Direct tunnelling at fixed equivalent oxide thickness: the figure of merit k√(mB)

1. Premises and conventions

A planar dielectric fills 0 < x < t between a degenerate semiconductor (electrode 1, x < 0) and a metal gate (electrode 2, x > t). The elementary charge is e > 0, the free-electron mass is m₀, and h = 2πħ. Capacitance, charge and conductance are taken per unit area.

(P1) The dielectric is uniform, linear and free of charge. Its static relative permittivity along x is k.

(P2) An electron is described by an envelope function in one isotropic parabolic band. The mass is m in the dielectric (the tunnelling mass), m₁ in the semiconductor and m₂ in the gate. The envelope ψ and the quantity χ = (ħ/m) dψ/dx, formed with the local mass, are continuous at both interfaces.

(P3) The barrier is rectangular. The conduction-band edge U of the dielectric is flat and lies a height B > 0 above the Fermi level E_F. Thus B is the conduction-band offset to the semiconductor minus the Fermi energy measured from the semiconductor's band edge. The band edges of the electrodes are flat too, and the potential contains no image term.

(P4) Electrons cross the dielectric in a single elastic, coherent step that conserves the wave vector parallel to the interfaces. Its magnitude is p. The temperature is zero.

(P5) The parameters k, m and B do not depend on t.

The equivalent oxide thickness, EOT, is the thickness of a layer of reference permittivity k₀ that has the same capacitance as the dielectric. By the convention that refers it to SiO₂, k₀ = 3.9. The EOT describes the dielectric alone and includes no capacitance of the electrodes.

2. Physical thickness at a given EOT

Let the gate carry a charge Q. By (P1) and Gauss's law the displacement field in the dielectric is uniform and has magnitude Q. The electric field is therefore Q/(kε₀), the voltage across the layer is V = Qt/(kε₀), and the capacitance is

C = Q/V = kε₀/t.

The definition of the EOT reads C = k₀ε₀/EOT. Equating the two expressions gives

t = (k/k₀) EOT. (1)

Dielectrics of equal EOT hold the same charge at the same voltage, and their physical thicknesses are in the ratio of their permittivities.

3. The WKB exponent

Consider first an electron at the Fermi level with p = 0. By (P2) its envelope in the dielectric obeys

−(ħ²/2m) ψ″ + (U − E_F) ψ = 0, (2)

where a prime denotes d/dx. Put ψ = exp(−σ/ħ). Then ψ″ = (σ′²/ħ² − σ″/ħ) ψ, and equation (2) becomes

σ′² − ħσ″ = 2m(U − E_F).

The WKB approximation at leading order drops the term in ħ, so that σ′ = ±√(2m(U − E_F)). The upper sign gives the wave that decays from the semiconductor towards the gate. The WKB transmission probability is the squared ratio of this wave's amplitudes at the two faces:

T_WKB = |ψ(t)/ψ(0)|² = exp(−S), S = (2/ħ) ∫₀ᵗ √(2m(U − E_F)) dx. (3)

The factor 2 comes from squaring the amplitude. We call −S the leakage exponent.

For the rectangular barrier of (P3), U − E_F = B throughout the layer. Then σ′ is constant and the dropped term ħσ″ vanishes. The functions exp(±κx) solve equation (2), with the decay constant

κ = √(2mB)/ħ,

and the integral in (3) gives

S = 2κt. (4)

Inserting the thickness from (1) gives the required result:

ln T_WKB = −S = −2 (k/k₀) EOT √(2mB)/ħ, with k₀ = 3.9. (5)

4. The figure of merit

Separate in (5) the factors that all dielectrics share from those that belong to the barrier:

S = [2√2 EOT/(k₀ħ)] × k√(mB).

At fixed EOT the bracket is the same positive number for every dielectric. Since exp(−S) falls as S grows, the dielectric with the larger k√(mB) has the smaller WKB transmission. Dielectrics therefore rank by k√(mB). Because B is measured from the Fermi level of the electrode, the ranking refers to a stated electrode.

For numerical work define a pure number F and a length ℓ:

F = k √[(m/m₀)(B/1 eV)], ℓ = k₀ħ/[2√(2m₀ × 1 eV)] = 0.381 nm.

Equation (5) then reads

S = F × EOT/ℓ. (6)

Three consequences follow.

(a) Two dielectrics I and II at the same EOT have transmissions in the ratio

T_WKB,I/T_WKB,II = exp[−(F_I − F_II) EOT/ℓ].

The order of the two does not depend on the EOT, and the logarithm of the ratio is proportional to it.

(b) Logarithmic differentiation gives dF/F = dk/k + dm/(2m) + dB/(2B). The permittivity enters with twice the weight of the mass or the barrier height. Doubling k is cancelled by dividing the product mB by 4.

(c) The transmission grows tenfold each time the EOT is reduced by

ΔEOT = ℓ ln 10/F. (7)

If a design requires S ≥ S*, the smallest permitted EOT is

EOT_min = ℓS*/F. (8)

The scaling limit set by this requirement is inversely proportional to the figure of merit.

5. The prefactor from matching at the interfaces

Equation (3) contains no reflection at the interfaces. To find its effect on the ranking, solve the same barrier with the matching conditions of (P2), still for p = 0.

Let E₁ and E₂ be the Fermi energies of the electrodes, each measured from its own band edge. The Fermi wave numbers are q₁ = √(2m₁E₁)/ħ and q₂ = √(2m₂E₂)/ħ. Define three velocities:

v₁ = ħq₁/m₁, v₂ = ħq₂/m₂, w = ħκ/m = √(2B/m).

Write the wave as exp(iq₁x) + r exp(−iq₁x) for x < 0 and as τ exp(iq₂(x − t)) for x > t. At the gate interface ψ(t) = τ and χ(t) = iv₂τ. The solution of (2) with these values is

ψ(x) = τ [cosh κ(x − t) + i(v₂/w) sinh κ(x − t)].

At x = 0 it gives

ψ(0) = τ [cosh κt − i(v₂/w) sinh κt],
χ(0) = τ [−w sinh κt + iv₂ cosh κt].

On the semiconductor side ψ(0) = 1 + r and χ(0) = iv₁(1 − r). The combination ψ(0) + χ(0)/(iv₁) equals 2 and eliminates r:

2 = τ [(1 + v₂/v₁) cosh κt + i(w/v₁ − v₂/w) sinh κt].

The probability flux is Im(ψ*χ). It is v₁ for the incident wave and v₂|τ|² for the transmitted wave. Their ratio is the transmission probability

T = 4v₁v₂ / [(v₁ + v₂)² cosh² κt + (w − v₁v₂/w)² sinh² κt].

Use cosh² κt = 1 + sinh² κt and introduce

D = (v₁ + v₂)² + (w − v₁v₂/w)² = (w² + v₁²)(w² + v₂²)/w².

The denominator of T becomes (v₁ + v₂)² + D sinh² κt. By (4), sinh² κt = exp(S) [1 − exp(−S)]²/4. Multiplying numerator and denominator by 4 exp(−S)/D gives

T = P exp(−S) / {[1 − exp(−S)]² + Λ exp(−S)}, (9)

where Λ = 4(v₁ + v₂)²/D and

P = 16v₁v₂/D = 4 × [2v₁w/(w² + v₁²)] × [2v₂w/(w² + v₂²)]. (10)

Each bracket in (10) is at most 1, since (w − v)² ≥ 0 for either velocity v. Hence 0 < P ≤ 4. The first form of D shows that D ≥ (v₁ + v₂)², so 0 < Λ ≤ 4. The denominator of (9) therefore lies between [1 − exp(−S)]² and [1 + exp(−S)]², and it differs from 1 by at most 2 exp(−S) + exp(−2S).

For an opaque barrier, S ≫ 1, this leaves

ln T = −S + ln P,

with a remainder of order exp(−S). By (P5) the prefactor P does not depend on thickness. The slope of ln T against EOT is thus −F/ℓ, as in (6). For two opaque barriers with F_I > F_II, the matched transmissions keep the order T_I < T_II when

(F_I − F_II) EOT/ℓ > ln(P_I/P_II). (11)

6. From transmission to leakage

Under (P4) the Landauer formula gives the conductance in the limit of small voltage as a sum over transverse states at the Fermi level. For one valley and two spin states,

G = (2e²/h) ∫ T(p) d²p/(2π)² = [e²/(πh)] ∫ T(p) p dp.

The integral runs from 0 to p_F, the smaller of q₁ and q₂, because a propagating state must exist on both sides.

Transverse motion adds ħ²p²/(2m) to U − E_F in equation (2). The decay constant becomes K = √(κ² + p²), and the WKB transmission is exp(−2Kt). Since p dp = K dK, and since −(1 + 2Kt) exp(−2Kt)/(4t²) is an antiderivative of K exp(−2Kt),

G_WKB = [e²/(4πht²)] [(1 + S) exp(−S) − (1 + S_F) exp(−S_F)], (12)

with S_F = 2t√(κ² + p_F²).

The difference S_F − S is positive and proportional to t. As t grows, the second term in (12) therefore vanishes relative to the first, and G_WKB approaches [e²κ/(2πht)] exp(−S). The sum over directions supplies a factor that varies as a power of t and leaves the exponent unchanged. The leakage current density at small voltage, J = GV, carries the exponent (5).

7. Layered stacks and finite voltage

Layered stack. Let several layers j, each with a flat band edge, lie in series, with every Bⱼ measured from the same Fermi level. The displacement field is common to all layers and their voltages add. Hence EOT = Σ EOTⱼ, with EOTⱼ = k₀tⱼ/kⱼ. The integral in (3) also splits into a sum over the layers, and (6) applies to each term:

S = Σ Fⱼ EOTⱼ/ℓ = F_eff × EOT/ℓ, F_eff = Σ Fⱼ EOTⱼ/EOT. (13)

The figure of merit of a stack is the mean of those of its layers, weighted by their shares of the EOT. At fixed total EOT, an interface layer with a smaller F than the main dielectric lowers S.

Finite voltage. Replace the flat edge of (P3) by U − E_F = B − eVx/t, where E_F is the Fermi level of the injecting semiconductor and V is the voltage across the dielectric. Keep B fixed and let y = eV/B lie in the range 0 < y ≤ 1. With s = x/t, equation (3) gives

S(V) = S β(y), β(y) = ∫₀¹ √(1 − ys) ds = [2/(3y)] [1 − (1 − y)^(3/2)]. (14)

By section 2, equal charge at equal EOT means equal V. At finite voltage the WKB ranking is therefore by Fβ(eV/B).

The integrand in (14) decreases with y, so β falls from 1 at y = 0 to 2/3 at y = 1. If F_I > (3/2)F_II, dielectric I thus keeps the larger S(V) at every voltage for which eV exceeds neither barrier height.

Expanding the square root gives β = 1 − y/4 + O(y²). To first order the voltage multiplies the transmission by exp[SeV/(4B)]. The rectangular-barrier value of T_WKB accordingly applies for eV ≪ 4B/S.

In summary, equation (5) is the WKB exponent of a single layer under (P1) to (P5). The ranking by k√(mB) carries over to the matched transmission for opaque barriers that satisfy (11), and equations (13) and (14) extend it to layered and biased barriers.

8. Numerical illustration: a model of Al₂O₃ on InGaAs

Take a gate stack with EOT = 1 nm. All material parameters below are assumed round values of a model, and the results are the model's.

The semiconductor, standing for InGaAs, has assumed values m₁ = 0.04 m₀ and E₁ = 0.1 eV. The gate has assumed values m₂ = 1 m₀ and E₂ = 5 eV. Three dielectrics are compared on these electrodes:

I, standing for an amorphous Al₂O₃ film, with assumed k = 9, m = 0.25 m₀ and B = 2 eV;
II, a reference oxide with k = k₀ and assumed m = 0.5 m₀ and B = 3 eV;
III, an oxide of high permittivity with assumed k = 18, m = 0.1 m₀ and B = 1 eV.

For film I, equation (1) gives t = 2.31 nm, and the decay constant is κ = 3.62 nm⁻¹. The figure of merit is F = 6.36. Equation (4) or (6) then gives

S = 16.72, T_WKB = 5.48 × 10⁻⁸.

The velocities are v₁ = 9.38 × 10⁵ m/s, v₂ = 1.33 × 10⁶ m/s and w = 1.68 × 10⁶ m/s. Equation (10) gives P = 3.32, and equation (9) gives T = 1.82 × 10⁻⁷. The semiconductor has the smaller Fermi wave number, so p_F = q₁ = 0.324 nm⁻¹. Then S_F = 16.79, and equation (12) gives G_WKB = 3.43 A/(V cm²).

The same steps for all three dielectrics give the following values. The last two rows use a voltage V = 0.5 V and a requirement S* = 14.

Quantity | I | II | III
F | 6.36 | 4.78 | 5.69
t (nm) | 2.31 | 1 | 4.62
S | 16.72 | 12.55 | 14.95
T_WKB | 5.48 × 10⁻⁸ | 3.55 × 10⁻⁶ | 3.20 × 10⁻⁷
P | 3.32 | 3.63 | 3.02
T | 1.82 × 10⁻⁷ | 1.29 × 10⁻⁵ | 9.66 × 10⁻⁷
G_WKB (A/(V cm²)) | 3.43 | 228 | 17.9
S(V) | 15.63 | 12.01 | 12.89
EOT_min (nm) | 0.837 | 1.12 | 0.936

The figures of merit stand in the order F_I > F_III > F_II. The matched transmission and the conductance both increase in the order I, III, II, and S(V) decreases in that order. Dielectric III has the largest permittivity and is the thickest layer, and dielectric II has the highest barrier, but film I leaks least because it has the largest k√(mB).

Now let an interface layer of dielectric II take an assumed 0.3 nm of the total EOT, with film I supplying the rest. Equation (13) gives F_eff = 5.89 and S = 15.47, so the WKB transmission is 3.5 times that of film I alone.

Without the interface layer, the model Al₂O₃ film has a WKB transmission lower than that of the reference oxide of equal EOT by a factor of 65. By (7), that transmission rises tenfold for every 0.138 nm removed from the EOT.

The transmissions fall along straight lines when plotted on a logarithmic scale against the EOT, most steeply for film I, which has the largest F; each dielectric is a single layer with the material and electrode parameters above. The matched result (9) runs above its WKB line (6) by the nearly constant factor P, between 3.02 and 3.63, which leaves the ranking unchanged over the range shown. The WKB lines cross the level exp(−S*), with S* = 14, at the values of EOT_min in the table.

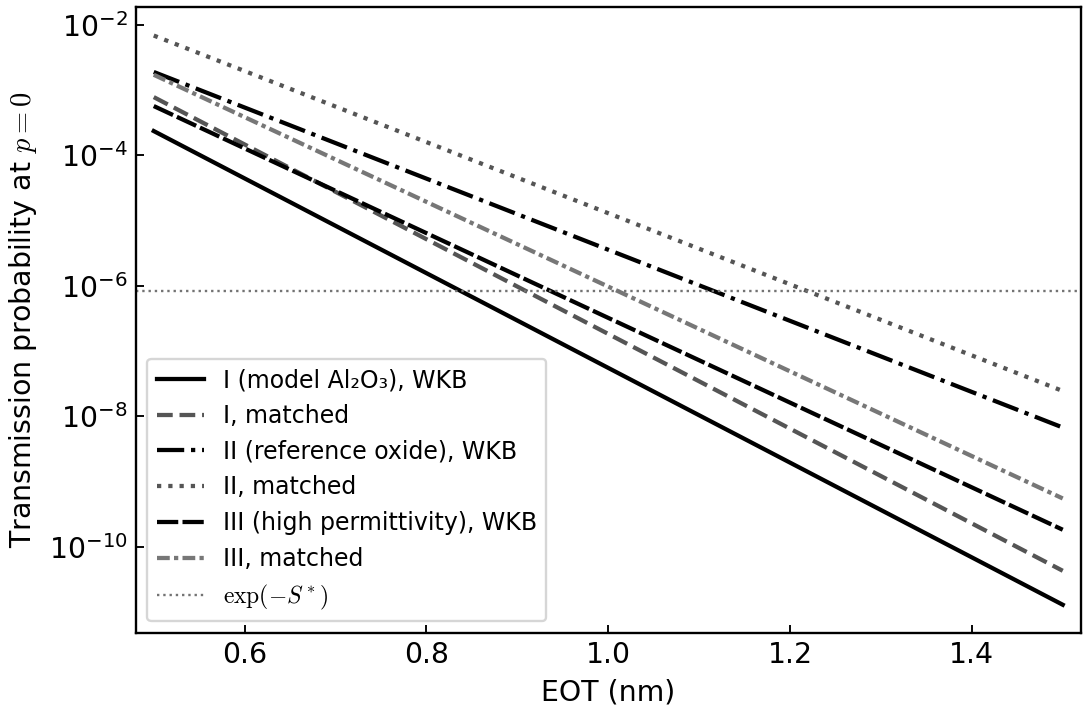

